# Which changes to a laser mount alter the area under $-\mathrm{Im}\,Z$?

I change one part of the heat path of a laser diode on a copper mount and ask for the response of

$$A=\int_{\omega=0}^{\infty}-\mathrm{Im}\,Z(i\omega)\,d\ln\omega .$$

The impedance $Z$ is the diode's complex temperature rise divided by its dissipated power $P$, both varying as $e^{i\omega t}$.

## The sum rule

I take a finite linear network with constant parameters, attached to a sink at fixed temperature. Its temperature rises obey $C\dot\theta+G\theta=bP$. The heat capacity matrix $C$ is diagonal and positive, the conductance matrix $G$ is symmetric and positive definite, and the unit vector $b$ selects the diode.

The modes $Gv_k=Cv_k/\tau_k$, normalised by $v_j^TCv_k=\delta_{jk}$, have $\tau_k>0$ and give

$$Z(s)=b^T(G+sC)^{-1}b=\sum_k\frac{r_k}{1+s\tau_k},\qquad r_k=\tau_k(b^Tv_k)^2 .$$

The steady resistance is $R=Z(0)=\sum_k r_k$. Each mode adds a peak $r_kx/(1+x^2)$ to $-\mathrm{Im}\,Z$, where $x=\omega\tau_k$. Since $d\ln\omega=dx/x$,

$$A=\sum_k r_k\int_0^\infty\frac{dx}{1+x^2}=\frac{\pi}{2}R .$$

The time constants position the peaks but drop out of the area.

## My model

I use two nodes with assumed parameters, so all numbers belong to the model. The diode has heat capacity $C_d$ = 0.0001 J/K and the mount $C_m$ = 0.5 J/K. A joint $R_j$ = 6 K/W connects them, and $R_s$ = 2 K/W connects the mount to the sink. Then

$$Z(s)=\left[sC_d+\frac{1}{R_j+(sC_m+1/R_s)^{-1}}\right]^{-1},\qquad R=R_j+R_s .$$

## Predictions by reasoning

1. **Double $C_m$.** The steady resistance contains no heat capacity, so $\Delta A=0$.
2. **Double $R_j$.** The series resistance grows by $R_j$, so $\Delta A=+\pi R_j/2$.
3. **Halve $R_s$.** Better cooling gives $\Delta A=-\pi R_s/4$.
4. **Add a bond wire from diode to sink.** I assume $R_w$ = 100 K/W and no heat capacity, which adds $1/R_w$ inside the square bracket. The steady resistance becomes $RR_w/(R+R_w)$, so $\Delta A=-\pi R^2/[2(R+R_w)]$.
5. **Divide $C_d$ by ten.** The premises still hold, so $\Delta A=0$.
6. **Set $C_d=0$.** This breaks the premise of positive capacities. Now $Z=R_j+R_s/(1+sR_sC_m)$. The constant $R_j$ has no imaginary part and the rule applies to the second term, so $\Delta A=-\pi R_j/2$.

## Calculation

I integrate each modified $-\mathrm{Im}\,Z$ numerically over $\ln\omega$, without using the rule.

| Case | Predicted change (%) | Predicted $A$ (K/W) | Integrated $A$ (K/W) |
|---|---|---|---|
| Reference | 0 | 12.566 | 12.566 |
| 1. $2C_m$ | 0 | 12.566 | 12.566 |
| 2. $2R_j$ | +75.0 | 21.991 | 21.991 |
| 3. $R_s/2$ | -12.5 | 10.996 | 10.996 |
| 4. Wire | -7.4 | 11.636 | 11.636 |
| 5. $C_d/10$ | 0 | 12.566 | 12.566 |
| 6. $C_d=0$ | -75.0 | 3.142 | 3.142 |

Changes 1 and 5 move peaks at constant total area. The first lengthens the slow time constant from 1.00 s to 2.00 s. The fifth shortens the fast one from 0.600 ms to 0.0600 ms.

In cases 1 to 5 the steady temperature rise is $RP=2AP/\pi$, so at fixed power it changes by the same percentage as the area. In case 6 the area falls while the steady rise stays the same.

Integrating $-\mathrm{Im}\,Z$ over $\ln\omega$ gives the area under each curve, plotted here for the reference and for cases 1, 2, 5 and 6, each with the other parameters at their reference values. Doubling $C_m$ slides the slow peak to the left and dividing $C_d$ by ten slides the fast peak to the right, both at constant area, whereas doubling $R_j$ moves the fast peak to the left and doubles its height. With $C_d=0$ the fast peak is gone, and only the slow one remains, with an area of 3.142 K/W.

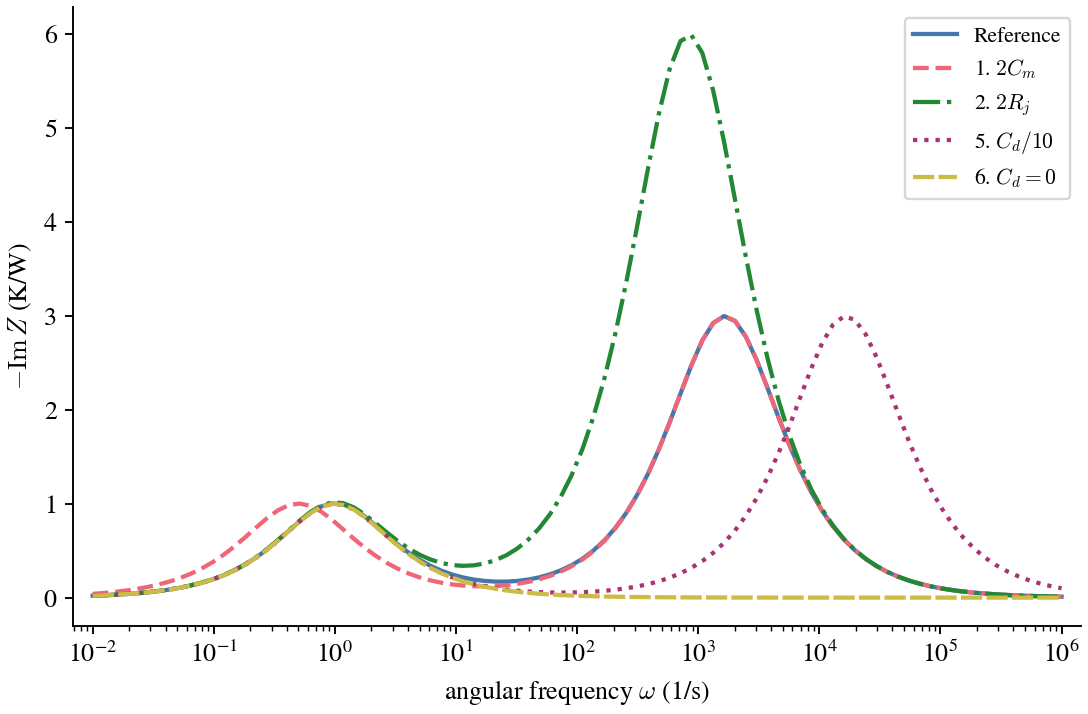

